Let's sort out what matters here, and by how much. The molecule is HD, with its nuclei held 1.4 bohr apart. Its proton and deuteron are coupled through the electrons, with a constant $J$ of about 43 Hz. Assume that the contact interaction does all of it, and let one mean energy $\Delta E$ stand for all the triplet excitations. Then

$$\Delta E = K\,\frac{P}{J},\qquad K = 466\ \text{Hz}\,E_h\,a_0^6,$$

where $P$ is the squared wavefunction with one electron at each nucleus. Every curve on the screen is this formula with a different $P$.

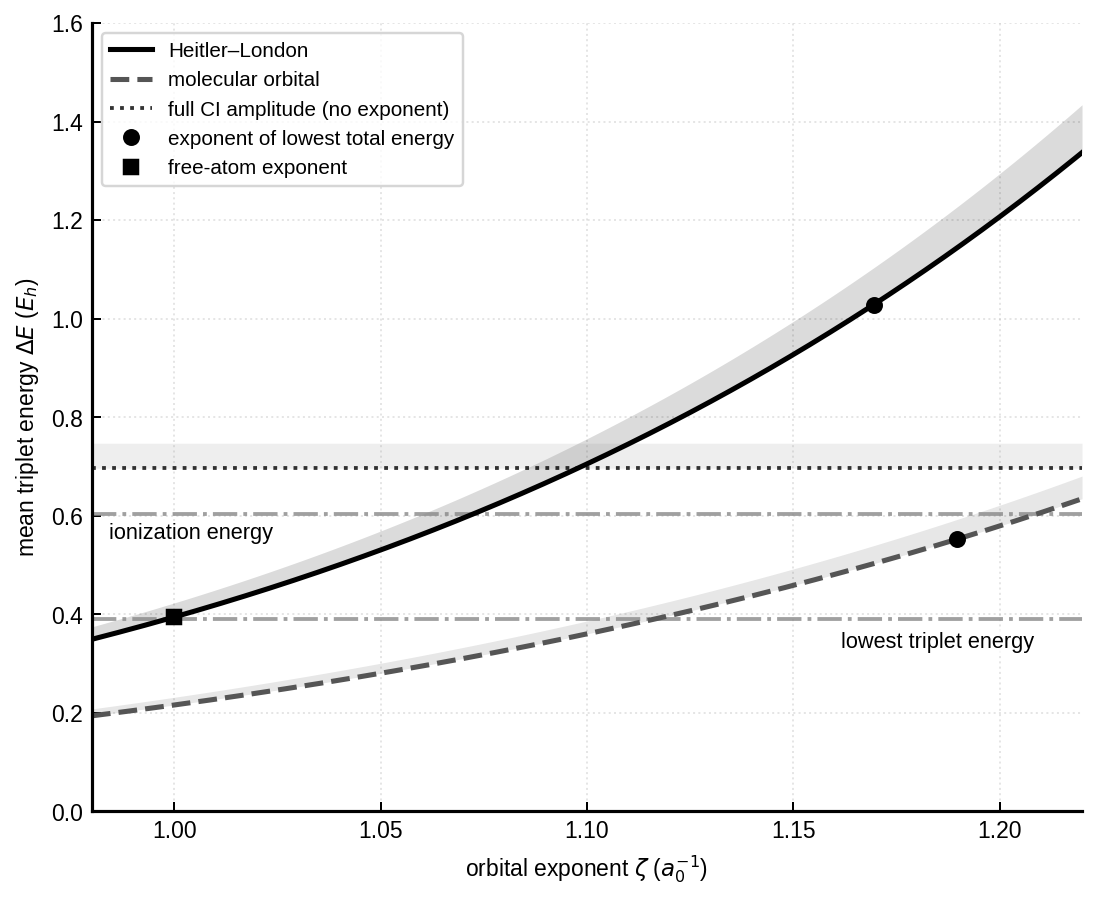

Start with the grey bands. The lower edge of each uses 43 Hz. The upper edge uses 40 Hz, which is what a full configuration-interaction calculation gives for the contact part alone, without nuclear motion, relativity or the other coupling mechanisms. So the height of a band shows what those 3 Hz are worth: about 7% in $\Delta E$.

Now the exponent $\zeta$, which sets how tightly the atomic orbitals hug their nuclei. Follow the solid curve from the square to the round dot. We move 17% along the axis, and the height goes from 0.39 to 1.03, a factor of 2.6. Where does that come from? The density of a 1s orbital at its own nucleus grows as $\zeta^3$. We need two electrons, one at each nucleus, so try $\zeta^6$: $1.17^6 \approx 2.6$. The overlap of the orbitals also changes along the way, but for this curve, in this range, it hardly alters the result.

That sixth power lets us measure everything else in units of $\zeta$. Put a finger on the round dot on the solid curve and go left, horizontally, until you leave the band. You have moved little more than 0.01. An error of about one percent in the exponent costs as much as the whole difference between 40 and 43 Hz.

Next, the form of the wavefunction. Pick any exponent and compare the solid curve with the dashed one, straight up. The ratio stays close to two across the whole plot. The molecular-orbital function spends much of its norm on having both electrons on the same atom, and that leaves less for one at each nucleus. What is a factor of two worth in exponent? The sixth root of 2 is 1.12, so twelve percent.

The dotted line is our reference. It takes $P$ from the full configuration-interaction wavefunction, which has no single exponent to choose, so the line is flat. Find where the solid curve crosses it, and read the exponent below. With that value, the Heitler–London function would have the reference amplitude. But the exponent that minimizes its energy is at the round dot, farther right, and by then the curve has climbed almost half as high again.

Compare the two round dots with the dotted line. One lies above it, one below, and the solid curve's dot is the farther away. Yet Heitler–London has the lower total energy of the two, by about 0.01 $E_h$. The energy is an average over all space; $P$ asks about one very special arrangement of the electrons. Here, the better energy comes with the worse amplitude.

This also tells you how to treat the square, which sits almost on the lowest triplet energy. A curve this steep sweeps through the triplet energy and then the ionization energy within a change of less than 0.1 in $\zeta$. At the square, $P$ is little more than half the reference value, so that meeting of curve and line tells us nothing about which triplets carry the coupling.

So here is the scale. Between the two simple functions, each at its best exponent, $\Delta E$ changes by nearly a factor of two, and you can forget the 3 Hz. Once the exponent is settled to better than one percent and the form of the wavefunction is right, the 3 Hz take over. On the dotted line we have reached that point: what remains is the thickness of its band.